# Anion p bands on the fcc sublattice of rock salt

In rock salt the anions form a face-centred cubic lattice. This guide derives the three bands made from their $p$ orbitals, finds the highest and lowest energies over the whole Brillouin zone, and ends with the Cl $3p$ band of a model of NaCl. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

1. Each anion carries three real, orthonormal orbitals $p_x,p_y,p_z$. Orbitals on different anions are orthogonal too. Cation orbitals and spin-orbit coupling are left out.
2. The on-site energy is $E_p$ for all three orbitals. All energies $E$ below are measured from $E_p$.
3. Hopping connects nearest anions only. With cubic lattice constant $a$, these are the 12 sites $\mathbf d=\frac a2(\pm1,\pm1,0)$, $\frac a2(\pm1,0,\pm1)$, $\frac a2(0,\pm1,\pm1)$, at distance $d=a/\sqrt2$.
4. The hopping is axially symmetric about the bond direction $\mathbf n=\mathbf d/d$. Two orbitals along the bond, with positive lobes pointing the same way, have the matrix element $V_\sigma>0$. Two parallel orbitals perpendicular to the bond have $V_\pi<0$.

The width $W$ means the highest minus the lowest energy of the three bands, taken over all wavevectors.

## 2. One bond

**Predict:** what is the matrix element between $p_i$ on one anion and $p_j$ on its neighbour?

Split each orbital into a part along $\mathbf n$ and a part perpendicular to it. The parallel parts have amplitudes $n_i$ and $n_j$. The scalar product of the perpendicular parts is $\delta_{ij}-n_in_j$. Axial symmetry forbids mixed terms, so

$$t_{ij}(\mathbf d)=n_in_jV_\sigma+(\delta_{ij}-n_in_j)V_\pi .$$

For a bond in the $xy$ plane, $n_x^2=n_y^2=\frac12$ and $n_z=0$. Then $t_{xx}=t_{yy}=\frac12(V_\sigma+V_\pi)$, $t_{zz}=V_\pi$ and $t_{xy}=\pm\frac12(V_\sigma-V_\pi)$, with the sign of $n_xn_y$.

## 3. The Bloch matrix

For $N$ lattice sites, form the Bloch sums $|\mathbf k,i\rangle=N^{-1/2}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\mathbf R,i\rangle$. Translation symmetry leaves a $3\times3$ matrix at each $\mathbf k$:

$$H_{ij}(\mathbf k)=\sum_{\mathbf d}e^{i\mathbf k\cdot\mathbf d}\,t_{ij}(\mathbf d).$$

Write $\theta_i=k_ia/2$, $c_i=\cos\theta_i$ and $s_i=\sin\theta_i$. The four phases of the $xy$ plane add up to $4c_xc_y$. Weighted with the sign of $n_xn_y$, they give $2\cos(\theta_x+\theta_y)-2\cos(\theta_x-\theta_y)=-4s_xs_y$.

**Predict:** which planes contribute to $H_{xx}$, and which to $H_{xy}$?

All three planes contribute to $H_{xx}$. The $yz$ plane does so through $V_\pi$ alone, because its bonds are perpendicular to $p_x$. Only the $xy$ plane has $n_xn_y\neq0$. Therefore

$$H_{xx}=2(V_\sigma+V_\pi)c_x(c_y+c_z)+4V_\pi c_yc_z,$$

$$H_{xy}=-2(V_\sigma-V_\pi)s_xs_y,$$

and the other elements follow by permuting $x,y,z$. The matrix is real and symmetric.

## 4. Energies at Γ, X and L

**At Γ**, every $c_i=1$ and every $s_i=0$. The matrix is a multiple of the identity, and the threefold level $\Gamma_{15}$ lies at

$$E(\Gamma_{15})=4V_\sigma+8V_\pi .$$

**At X**, take $\mathbf k=\frac{2\pi}{a}(1,0,0)$, so that $c_x=-1$, $c_y=c_z=1$ and all $s_i=0$.

**Predict:** which orbital splits off from the other two?

The orbital $p_x$, which points along $\mathbf k$, has $H_{xx}=-4(V_\sigma+V_\pi)+4V_\pi$. For $p_y$ the first term cancels, since $c_x+c_z=0$, and $4V_\pi c_xc_z$ remains. Thus

$$E(X)=-4V_\sigma\ \text{(single)},\qquad E(X)=-4V_\pi\ \text{(double)}.$$

**At L**, take $\mathbf k=\frac{\pi}{a}(1,1,1)$, so that all $c_i=0$ and all $s_i=1$. The diagonal vanishes and each off-diagonal element is $-2(V_\sigma-V_\pi)$. The vector $(1,1,1)$ has twice this element as its eigenvalue, and every vector perpendicular to it has minus this element:

$$E(L)=-4(V_\sigma-V_\pi)\ \text{(single)},\qquad E(L)=2(V_\sigma-V_\pi)\ \text{(double)}.$$

## 5. Is the top at Γ?

It is tempting to subtract the lowest L level from the Γ level. That gives the width only if these are the extremes over all $\mathbf k$. Define $r=-V_\pi/V_\sigma>0$.

**Predict:** can a large $r$ move the top away from Γ?

Follow the line $\theta_x=\theta_y=\theta$, $\theta_z=0$, with $c=\cos\theta$. Here $H_{xz}=H_{yz}=0$ and $H_{xx}=H_{yy}$, so $(1,-1,0)$ is an eigenvector with energy $H_{xx}-H_{xy}$:

$$\frac{E}{V_\sigma}=2+2r+(2-6r)c-4rc^2 .$$

At $c=1$ this is the Γ level. Its derivative with respect to $c$ at that point is $2-14r$. If $r>\frac17$, the derivative is negative, and the energy rises as $c$ drops below 1. Then Γ is not the top.

The condition $r\le\frac17$ is therefore necessary. The next two sections show that it is also sufficient, and that the bottom is at L.

## 6. The bottom of the bands

For a real unit vector $\mathbf v$, let $f=\sum_{ij}v_iH_{ij}v_j/V_\sigma$. Since $H$ is real and symmetric, its eigenvalues divided by $V_\sigma$ lie between the extremes of $f$. At fixed $\mathbf k$ and $\mathbf v$, $f$ is linear in $r$. A linear inequality that holds at two values of $r$ holds between them, so two convenient values are enough.

**First value, $r=0$.** Here $f=\sum_{\mathbf d}\cos(\mathbf k\cdot\mathbf d)\,(\mathbf n\cdot\mathbf v)^2$. The 12 squares $(\mathbf n\cdot\mathbf v)^2$ add up to 4. Hence $-4\le f\le4$.

**Second value, $r=1$.** Now $H_{xx}/V_\sigma=-4c_yc_z$ and $H_{xy}/V_\sigma=-4s_xs_y$. Gershgorin's theorem says that each eigenvalue lies within the sum of the off-diagonal magnitudes of some row from that row's diagonal element. For the first row this gives the lower bound

$$-4\left[\,|c_yc_z|+|s_x|(|s_y|+|s_z|)\right].$$

**Predict:** how large can the bracket be?

Use $|s_x|\le1$ and $|c_yc_z|\le\frac12(c_y^2+c_z^2)=1-\frac12(s_y^2+s_z^2)$. The bracket is at most

$$2-\tfrac12(1-|s_y|)^2-\tfrac12(1-|s_z|)^2\le2 .$$

The other rows follow by permutation, so $f\ge-8$ at $r=1$.

Both results have the form $f\ge-4-4r$. By linearity this holds for $0\le r\le1$. The single level at L equals $-4(1+r)V_\sigma$ and reaches the bound, so it is the bottom of the bands throughout this range.

## 7. The top of the bands

The claim is $f\le4-8r$ for $0\le r\le\frac17$. At $r=0$ it was shown above. By linearity, only $r=\frac17$ remains, where the claim reads $5-\frac74f\ge0$.

Set $t_i=v_i^2$, so that $t_x+t_y+t_z=1$. Inserting the matrix elements and using $c_i^2+s_i^2=1$ gives $5-\frac74f=C+S$, with

$$C=\tfrac12\left[(3-4t_z)(c_x-c_y)^2+(3-4t_y)(c_x-c_z)^2+(3-4t_x)(c_y-c_z)^2\right],$$

$$S=\sum_i(1+2t_i)s_i^2+8(v_xv_ys_xs_y+v_xv_zs_xs_z+v_yv_zs_ys_z).$$

To check this, collect the terms in $c_x^2$ in $C$: their coefficient is $\frac12(6-4t_y-4t_z)=1+2t_x$, the same as that of $s_x^2$ in $S$. The squares therefore add up to $\sum_i(1+2t_i)=5$. The cross terms are those of $-\frac74f$.

**Predict:** can one of the weights in $C$ be negative, and does that spoil the sign of $C$?

At most one weight can be negative, because that needs $t_i>\frac34$. Suppose it is $3-4t_x$. It is at least $-1$, while $t_y$ and $t_z$ are below $\frac14$, so the other two weights exceed 2. Since

$$(c_y-c_z)^2\le2(c_x-c_y)^2+2(c_x-c_z)^2,$$

the positive terms compensate the negative one. The other cases follow by permutation, and $C\ge0$.

For $S$, consider the symmetric matrix with diagonal elements $1+2t_i$ and off-diagonal elements $4v_iv_j$. It is positive semidefinite if all its principal minors are nonnegative.

- The diagonal elements are positive.
- With $m=t_i+t_j\le1$ and $t_it_j\le m^2/4$, a two-row minor obeys
$$1+2m-12t_it_j\ge1+2m-3m^2=(1-m)(1+3m)\ge0 .$$
- With $e_2=t_xt_y+t_xt_z+t_yt_z$ and $e_3=t_xt_yt_z$, the determinant is $3-12e_2+40e_3$. Schur's inequality for nonnegative numbers of sum 1 reads $1-4e_2+9e_3\ge0$. The determinant is therefore at least $13e_3\ge0$.

So $S\ge0$, and the claim is proved. The Γ level equals $(4-8r)V_\sigma$ and reaches the bound.

## 8. The width and its scaling

**Predict:** subtract the bottom from the top, watching the sign of $V_\pi$.

$$W=(4V_\sigma+8V_\pi)-(-4V_\sigma+4V_\pi)$$

$$\boxed{W=8V_\sigma+4V_\pi\qquad\text{for}\quad |V_\pi|\le V_\sigma/7}$$

For $|V_\pi|>V_\sigma/7$ some energy lies above the Γ level, as Section 5 showed, while the bottom is no higher than the L level. The width then exceeds $8V_\sigma+4V_\pi$.

Now add a fifth premise, the inverse-square hopping rule

$$V_\sigma=\eta_\sigma\frac{\hbar^2}{m_ed^2},\qquad V_\pi=\eta_\pi\frac{\hbar^2}{m_ed^2},$$

where $m_e$ is the electron mass and the coefficients $\eta_\sigma$ and $\eta_\pi$ do not depend on $d$.

**Predict:** does a change of $d$ move the top of the bands to another point of the zone?

It does not. The ratio $r=-\eta_\pi/\eta_\sigma$ is independent of $d$, and at fixed angles $\theta_i$ the whole matrix is multiplied by a common factor. Every energy measured from $E_p$ scales as $d^{-2}$, and so does the width. For $r\le\frac17$,

$$W=(8\eta_\sigma+4\eta_\pi)\frac{\hbar^2}{m_ed^2}.$$

## 9. Numerical illustration: a model of the Cl 3p band of NaCl

The compiled lattice constant of NaCl is $a=$ 5.64 Å (300 K, listed by Wikipedia). The nearest Cl–Cl distance is therefore $d=a/\sqrt2=$ 3.99 Å. The hopping coefficients are assumed parameters of the model: $\eta_\sigma=$ 0.5 and $\eta_\pi=$ −0.05.

The energy scale is $\hbar^2/(m_ed^2)=$ 0.479 eV, which gives $V_\sigma=$ 0.240 eV and $V_\pi=$ −0.0240 eV.

**Predict:** which width formula applies?

The ratio $r=$ 0.100 is below $\frac17$, so the top is at Γ and the bottom at L. The levels are:

| Point | Level | Degeneracy | $E-E_p$ (eV) |
|---|---|---:|---:|
| Γ | $4V_\sigma+8V_\pi$ | 3 | 0.767 |
| X | $-4V_\pi$ | 2 | 0.0958 |
| X | $-4V_\sigma$ | 1 | −0.958 |
| L | $2(V_\sigma-V_\pi)$ | 2 | 0.527 |
| L | $-4(V_\sigma-V_\pi)$ | 1 | −1.05 |

The model's Cl $3p$ band width is

$$W=8V_\sigma+4V_\pi=\text{1.82 eV}.$$

The plot below shows the model's bands along the straight lines from Γ to L and from Γ to X, for $a=$ 5.64 Å, $\eta_\sigma=$ 0.5 and $\eta_\pi=$ −0.05; $k$ is the distance from Γ, counted negative toward L. The single and double bands meet at the top at Γ, and the single band falls lower at L than at X. The two horizontal lines mark the top and bottom of the bands, and their separation is $W$.

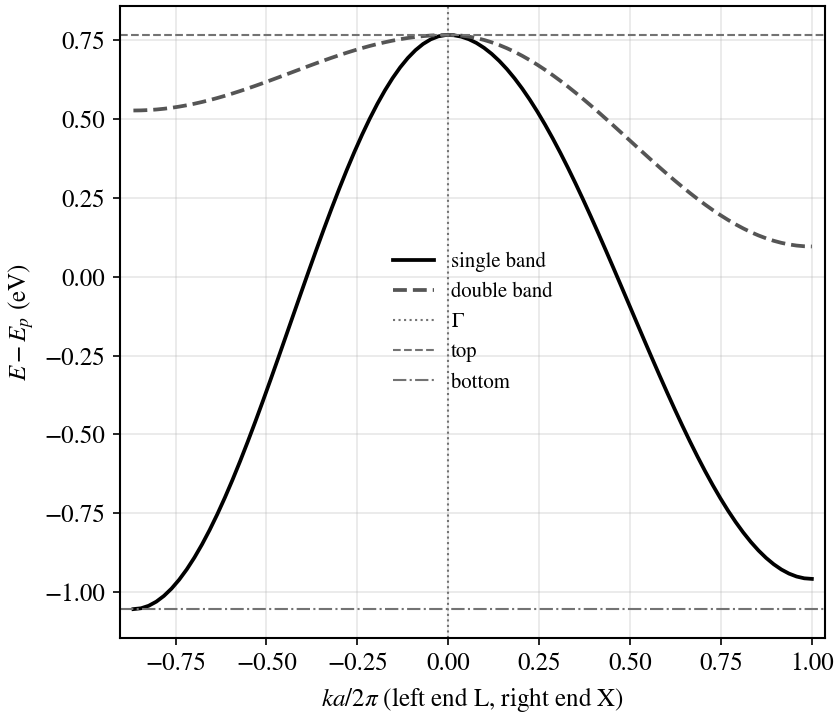

If the lattice constant is reduced by 1 percent with the same coefficients, the inverse-square rule raises the model's width to 1.86 eV.